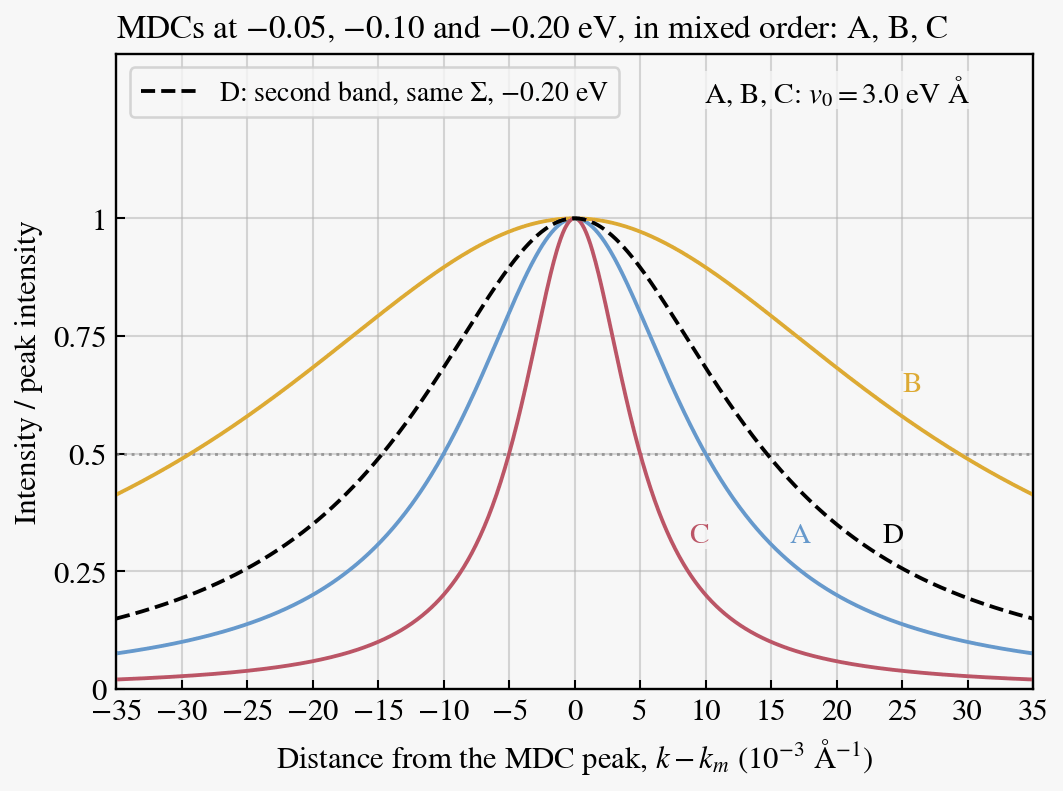

These momentum distribution curves (MDCs) are calculated for linear bands with a model self-energy $\Sigma(\omega)$ that doesn't depend on momentum, without background or instrumental resolution. At fixed energy each curve is then a Lorentzian with half-width $q=\Gamma/v$, where $\Gamma=|\operatorname{Im}\Sigma|$ and $v$ is the bare band velocity. Two crossings of the dotted line are enough to separate elastic from energy-dependent damping.

**Readings.** Damping here grows away from the Fermi level, so C belongs to −0.05 eV, A to −0.10 eV and B to −0.20 eV. On the right-hand side, in units of $10^{-3}$ Å$^{-1}$:

- C: $q=5.0\pm0.3$
- A: $q=10.0\pm0.3$

With $v_0=3.0$ eV Å these give $\Gamma_C=15.0\pm0.9$ meV and $\Gamma_A=30.0\pm0.9$ meV.

**Estimate.** Well below the model's cutoff energy of 0.50 eV, $\Gamma\simeq\gamma+\alpha\omega^2$. Hence

$$\alpha=\frac{\Gamma_A-\Gamma_C}{(0.10^2-0.05^2)\ \text{eV}^2}=\frac{0.0150\ \text{eV}}{0.0075\ \text{eV}^2}=2.0\pm0.2\ \text{eV}^{-1},$$

$$\gamma=\frac{4\Gamma_C-\Gamma_A}{3}=10.0\pm1.2\ \text{meV}.$$

Reading errors are taken as independent. In measured data, uncorrected momentum resolution would broaden the curves and distort both results, $\gamma$ most in relative terms.

**Test on B.** Extrapolation to −0.20 eV gives $\Gamma=5\Gamma_A-4\Gamma_C=90\pm6$ meV, so B should cross the dotted line at $30\pm2$. Check it on the figure. The cutoff lowers $\Gamma$ by only 2 meV at this energy, too little for the extrapolation to reveal.

**New case: D.** The dashed curve has the same $\Sigma$ and the same energy as B, so $\Gamma$ cancels:

$$v_D=v_0\,\frac{q_B}{q_D}.$$

Read the two half-widths at the dotted line. An error of ±0.3 in each leaves $v_D$ uncertain by about 2%, and neither $\alpha$ nor $\gamma$ is needed. The result is a bare velocity, although no bare dispersion was fitted: one known $v_0$ calibrates every band that shares the self-energy.

The peak dispersions offer an independent check. Their slopes are $Zv$, with $Z=(1-d\,\mathrm{Re}\,\Sigma/d\omega)^{-1}$ common to both bands at a given energy. The slope ratio must therefore be the inverse of the width ratio; a mismatch would count against a shared, momentum-independent $\Sigma$.

Now take the second band to −0.10 eV. Divide $\Gamma_A$ by your $v_D$, and the predicted MDC falls, within reading error, on a curve already drawn for a different band and a different energy.